## Dyson series, the S-matrix of spinor QED and second-order scattering by a static atomic potential

### 1. Premises and conventions

Units are $\hbar=c=1$ with $\alpha=e^2/4\pi$, the metric is $(+,-,-,-)$, and $e<0$ is the charge of the electron. The Hamiltonian is $H=H_0+H'$, both parts being time-independent in the Schrödinger picture. The pictures coincide at $t=0$, and
$$H_I(t)=e^{iH_0t}H'e^{-iH_0t}.$$

For the convergence proof, $H_0$ and $H'$ are self-adjoint, and $H_I(t)$ is norm-continuous with $\|H_I(t)\|\le M$ on the time interval considered. For QED, where no such bound is assumed, the same series is read as a formal power series in $e$, with regularised operator products.

### 2. Evolution equation and its iteration

Interaction-picture states are $|\psi_I(t)\rangle=e^{iH_0t}|\psi_S(t)\rangle$. They are carried from $t_0$ to $t$ by
$$U(t,t_0)=e^{iH_0t}e^{-iH(t-t_0)}e^{-iH_0t_0}.$$
Differentiation gives
$$i\frac{\partial U}{\partial t}=e^{iH_0t}(H-H_0)e^{-iH(t-t_0)}e^{-iH_0t_0}=H_I(t)\,U(t,t_0),\qquad U(t_0,t_0)=1,$$
where the last step inserts $e^{-iH_0t}e^{iH_0t}=1$ to the right of $H'$. Integration turns this into
$$U(t,t_0)=1-i\int_{t_0}^{t}dt_1\,H_I(t_1)U(t_1,t_0).$$
Substituting the equation into itself $N$ times, for $t>t_0$, yields $U=\sum_{n=0}^{N}U_n+R_N$, with $U_0=1$ and
$$U_n=(-i)^n\int_{t_0}^{t}dt_1\int_{t_0}^{t_1}dt_2\cdots\int_{t_0}^{t_{n-1}}dt_n\,H_I(t_1)H_I(t_2)\cdots H_I(t_n).$$
The remainder $R_N$ is the corresponding $(N+1)$-fold integral with an additional factor $U(t_{N+1},t_0)$ on the right. This factor is unitary, and the region $t>t_1>\dots>t_{N+1}>t_0$ has volume $(t-t_0)^{N+1}/(N+1)!$. Hence
$$\|R_N\|\le\frac{[M(t-t_0)]^{N+1}}{(N+1)!}\longrightarrow0 ,$$
and the series converges in norm to $U$.

In the formal case, the terms satisfy $i\,\partial_tU_n=H_I(t)U_{n-1}$ and $U_n(t_0,t_0)=0$ for $n\ge1$. These conditions determine the series order by order.

### 3. Time ordering and the factor $1/n!$

Let $T$ arrange factors $H_I(t_j)$ with later times to the left. For QED each $H_I$ contains an even number of fermion fields, so this rearrangement carries no sign.

Apart from coincident times, the hypercube $[t_0,t]^n$ is the disjoint union of $n!$ regions, one for each permutation $\pi$, defined by $t_{\pi(1)}>\dots>t_{\pi(n)}$. In such a region the time-ordered product is $H_I(t_{\pi(1)})\cdots H_I(t_{\pi(n)})$. Renaming $t_{\pi(j)}$ as $t_j$ turns its integral into the nested integral of $U_n$. All $n!$ regions therefore contribute equally:
$$U_n=\frac{(-i)^n}{n!}\int_{t_0}^{t}dt_1\cdots\int_{t_0}^{t}dt_n\,T\{H_I(t_1)\cdots H_I(t_n)\}.$$
The sum defines the time-ordered exponential,
$$U(t,t_0)=T\exp\left[-i\int_{t_0}^{t}dt'\,H_I(t')\right].$$

### 4. The S-matrix of spinor QED

In Feynman gauge the Lagrangian density is
$$\mathcal L=\bar\psi(i\gamma^\mu\partial_\mu-m)\psi-\tfrac12\partial_\mu A_\nu\partial^\mu A^\nu-e\bar\psi\gamma^\mu\psi A_\mu .$$
The interaction contains no derivatives of fields, so it leaves the canonical momenta unchanged and $\mathcal H'=-\mathcal L'$. With the current normal-ordered, the interaction-picture density is
$$\mathcal H_I(x)=e:\!\bar\psi(x)\gamma^\mu\psi(x)\!:A_\mu(x),$$
built from free fields. The S-matrix is the limit $t_0\to-\infty$, $t\to\infty$ of $U$, taken order by order with an adiabatic switching factor. This limit is assumed to exist and to be independent of the switching. Thus
$$S=T\exp\left[-ie\int d^4x:\!\bar\psi\gamma^\mu\psi\!:A_\mu\right].$$

**Microcausality.** At equal times and distinct positions, the free-field anticommutators $\{\psi,\bar\psi\}$ and commutators $[A_\mu,A_\nu]$ vanish. A Lorentz transformation brings any spacelike separation to equal times, and covariance of these functions makes them vanish there too. Since $\{\psi,\psi\}=\{\bar\psi,\bar\psi\}=0$ at all separations,
$$[\bar\psi_a(x)\psi_b(x),\bar\psi_c(y)\psi_d(y)]=\bar\psi_a(x)\{\psi_b(x),\bar\psi_c(y)\}\psi_d(y)-\bar\psi_c(y)\{\bar\psi_a(x),\psi_d(y)\}\psi_b(x).$$
The right side vanishes for spacelike $x-y$. Normal ordering subtracts a number from the current and does not alter its commutator. Electron and photon free fields commute, so $[\mathcal H_I(x),\mathcal H_I(y)]=0$ for $(x-y)^2<0$.

**Lorentz invariance.** Let $\Lambda$ be a proper orthochronous transformation, represented by $\mathcal U(\Lambda)$. Since $\mathcal H_I$ is a scalar density, $\mathcal U\mathcal H_I(x)\mathcal U^{-1}=\mathcal H_I(\Lambda x)$, and $d^4x$ is invariant. What can change is the time order of the points.

Suppose two frames order $n$ distinct points differently. Some pair adjacent in the first order is then reversed in the second. Its separation must be spacelike, because the time order of timelike or lightlike separated distinct points is invariant. The two densities commute and may be interchanged, which lowers the number of reversed pairs by one. Repetition converts the first order into the second without changing the product.

At coincident points the regularisation is assumed to make contact terms covariant. Under this premise every order satisfies $\mathcal U S_n\mathcal U^{-1}=S_n$.

### 5. Static potential: first and second order

Add a prescribed classical field with $eA_0^{\rm ext}(\mathbf x)=V(\mathbf x)$ and $\mathbf A^{\rm ext}=0$, and retain the terms without the quantised photon field. Then $H_I(t)=\int d^3x:\!\psi^\dagger V\psi\!:$. External electrons have wave functions $u\,e^{i\mathbf p\cdot\mathbf x-iEt}$ with $u^\dagger u=1$, and state sums are $\int d^3p/(2\pi)^3$. Define
$$S_{fi}=\langle f|i\rangle-2\pi i\,\delta(E_f-E_i)T_{fi},\qquad \tilde V(\mathbf k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}V(\mathbf r).$$
The first-order term gives
$$T^{(1)}_{fi}=\tilde V(\mathbf p_f-\mathbf p_i)\,u_f^\dagger u_i.$$

At second order, Wick's theorem gives two terms with one contraction. They become equal when $x$ and $y$ are exchanged, so they cancel the factor $1/2!$. The fully contracted term is a vacuum factor times $\langle f|i\rangle$ and is removed by division by $\langle0|S|0\rangle$. The uncontracted normal-ordered term vanishes between one-electron states.

The contraction is
$$\langle0|T\psi(x)\bar\psi(y)|0\rangle=\int\frac{d^4q}{(2\pi)^4}\frac{i(\gamma^\mu q_\mu+m)}{q^2-m^2+i\epsilon}e^{-iq\cdot(x-y)} .$$
The time integrals set $q^0=E_i=E_f=E$. With $(-i)^2i=-i$, $\beta=\gamma^0$ and $\boldsymbol\alpha=\gamma^0\boldsymbol\gamma$,
$$T^{(2)}_{fi}=\int\frac{d^3q}{(2\pi)^3}\tilde V(\mathbf p_f-\mathbf q)\tilde V(\mathbf q-\mathbf p_i)\frac{u_f^\dagger(E+\boldsymbol\alpha\cdot\mathbf q+\beta m)u_i}{p^2-|\mathbf q|^2+i\epsilon},$$
where $p=|\mathbf p_i|=|\mathbf p_f|$.

### 6. Forward amplitude for a screened atom

Take the model potential
$$V(r)=-g\frac{e^{-\mu r}}r,\qquad \tilde V(\mathbf k)=-\frac{4\pi g}{k^2+\mu^2},\qquad g=Z\alpha .$$
For forward scattering, $\mathbf p_f=\mathbf p_i=\mathbf p$ and the spin is unchanged. The Dirac Hamiltonian $h=\boldsymbol\alpha\cdot\mathbf p+\beta m$ obeys $\{\boldsymbol\alpha,h\}=2\mathbf p$ and $\{\beta,h\}=2m$. Expectation values in $hu=Eu$ give $u^\dagger\boldsymbol\alpha u=\mathbf p/E$ and $u^\dagger\beta u=m/E$. The spinor factor is therefore $(E^2+m^2+\mathbf p\cdot\mathbf q)/E$.

With $D=|\mathbf q-\mathbf p|^2+\mu^2$ and $E^2=p^2+m^2$,
$$E^2+m^2+\mathbf p\cdot\mathbf q=2E^2+\tfrac12\mu^2-\tfrac12D-\tfrac12(p^2-|\mathbf q|^2).$$
This reduces the amplitude to three integrals:
$$T^{(2)}=\frac{2g^2}{\pi E}\left[\left(2E^2+\tfrac12\mu^2\right)A-\tfrac12B-\tfrac12C\right],$$
$$A=\int\frac{d^3q}{(p^2-|\mathbf q|^2+i\epsilon)D^2},\quad B=\int\frac{d^3q}{(p^2-|\mathbf q|^2+i\epsilon)D},\quad C=\int\frac{d^3q}{D^2}=\frac{\pi^2}{\mu}.$$

The functions $e^{ipr}/(4\pi r)$ and $e^{-\mu r}/(4\pi r)$ have Fourier transforms $1/(q^2-p^2-i\epsilon)$ and $1/(q^2+\mu^2)$. The convolution theorem and the angular integral give
$$B=-\frac{2\pi^2}{p}\int_0^\infty dr\,\frac{\sin pr}{r}e^{-(\mu-ip)r}.$$
For $s=\mu-ip$, the radial integral $J(s)$ satisfies $J'(s)=-p/(s^2+p^2)$ and vanishes as $s\to+\infty$. Hence $J(s)=\frac i2\ln[(s-ip)/(s+ip)]$, and
$$B=-\frac{i\pi^2}{p}\ln\left(1-\frac{2ip}{\mu}\right),\qquad A=-\frac1{2\mu}\frac{\partial B}{\partial\mu}=-\frac{\pi^2}{\mu^2(\mu-2ip)},$$
with the principal logarithm. Insertion gives
$$T^{(2)}=-\frac{\pi g^2}{E}\left[\frac{4E^2+\mu^2}{\mu^2(\mu-2ip)}-\frac ip\ln\left(1-\frac{2ip}{\mu}\right)+\frac1\mu\right],\qquad T^{(1)}=-\frac{4\pi g}{\mu^2}.$$

**Cross-section check.** With velocity $v=p/E$, Fermi's golden rule gives $d\sigma/d\Omega=(E^2/4\pi^2)\sum_{\rm spin}|T|^2$. Completeness of the two final spinors gives $\sum_{\rm spin}|u_f^\dagger u_i|^2=1-v^2\sin^2(\theta/2)$. To lowest order,
$$\frac{d\sigma_1}{d\Omega}=\frac{4g^2E^2[1-v^2\sin^2(\theta/2)]}{[\mu^2+4p^2\sin^2(\theta/2)]^2}.$$
Integration with $x=4p^2\sin^2(\theta/2)$ and $d\Omega\to\pi\,dx/p^2$ yields
$$\sigma_1=4\pi g^2\left[\frac{4E^2+\mu^2}{\mu^2(\mu^2+4p^2)}-\frac{1}{4p^2}\ln\left(1+\frac{4p^2}{\mu^2}\right)\right].$$
Comparison with the imaginary part of $T^{(2)}$ establishes
$$\operatorname{Im}T^{(2)}=-\tfrac12v\sigma_1 .$$
Omitting $1/2!$ from the Dyson series would double the left side and violate this equality.

### 7. Numerical illustration for a silicon atom

A silicon atom with $Z=$ 14 is represented by the static potential of Section 6, with an assumed screening length $a=1/\mu$ of 20 pm. The incident electron has kinetic energy $K=$ 200 keV. The results below belong to this model.

Measure energies in $mc^2$ and momenta in $mc$. Then $E=1+K/(mc^2)$, $p=\sqrt{E^2-1}$ and $\mu=\hbar/(mca)$, which give

- $g=$ 0.102
- $E=$ 1.39
- $p=$ 0.967
- $\mu=$ 0.0193

The ratio of the forward amplitudes, $\rho=T^{(2)}/T^{(1)}$, has

- $\operatorname{Re}\rho=$ 0.00108
- $\operatorname{Im}\rho=$ 0.0734

Its modulus is below one tenth, which is the sense in which the potential is weak here. Since $|1+\rho|^2=1+2\operatorname{Re}\rho+O(g^2)$, the second-order amplitude raises the forward differential cross-section by the relative amount 0.00215 at first relative order in $g$. The lowest-order forward value, $4g^2E^2/\mu^4$ in units of $(\hbar/mc)^2$ per steradian, is 8.67 × 10⁴ pm² per steradian.

At which electron energies is the potential weak in this sense? The modulus and real part of $\rho$ are plotted against $K$ for $Z=$ 14 and $a=$ 20 pm. Both fall as the energy rises, and $|\rho|$ drops below one tenth before $K$ reaches the 200 keV of the example, while $\operatorname{Re}\rho$, which sets the correction to the forward cross-section, stays far smaller than $|\rho|$ throughout.

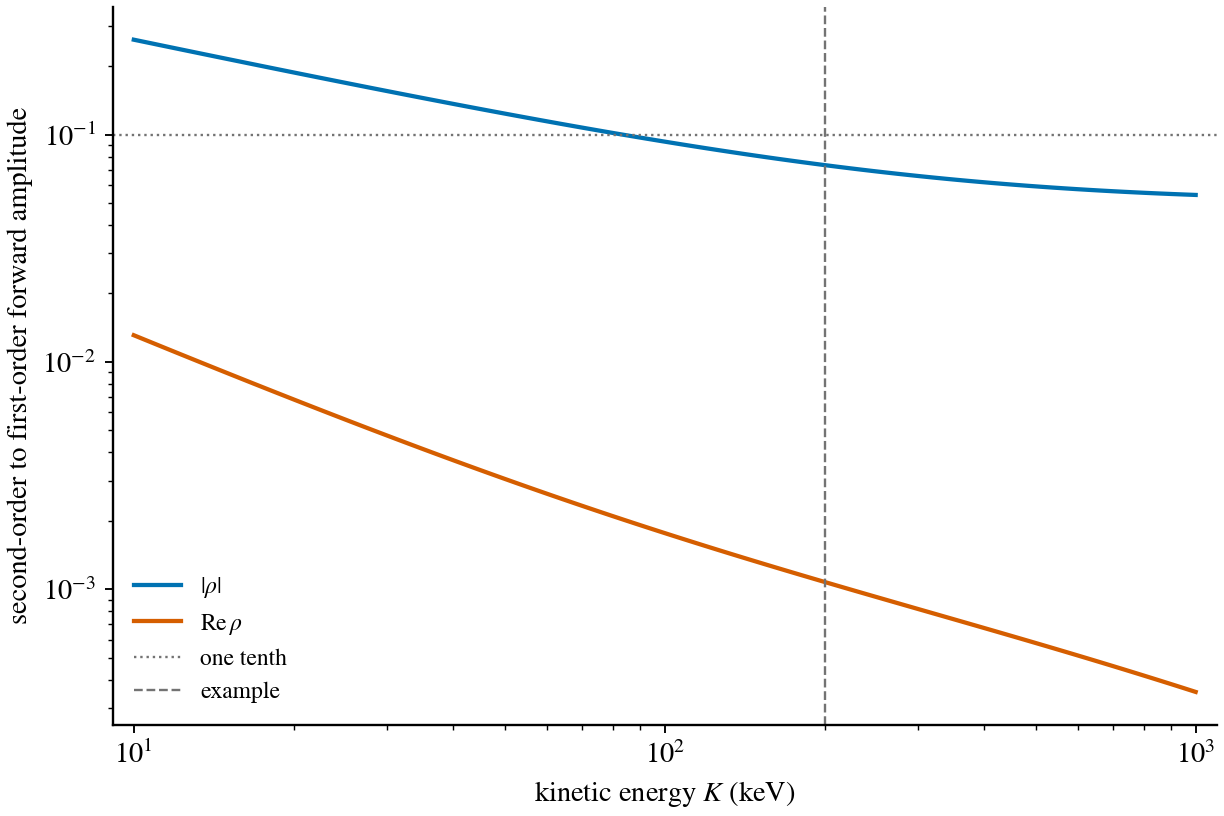

The imaginary part of the second-order amplitude gives the lowest-order total elastic cross-section,
$$\sigma_1=-\frac{2}{v}\operatorname{Im}T^{(2)},$$
whose value for this model atom is **108 pm²**.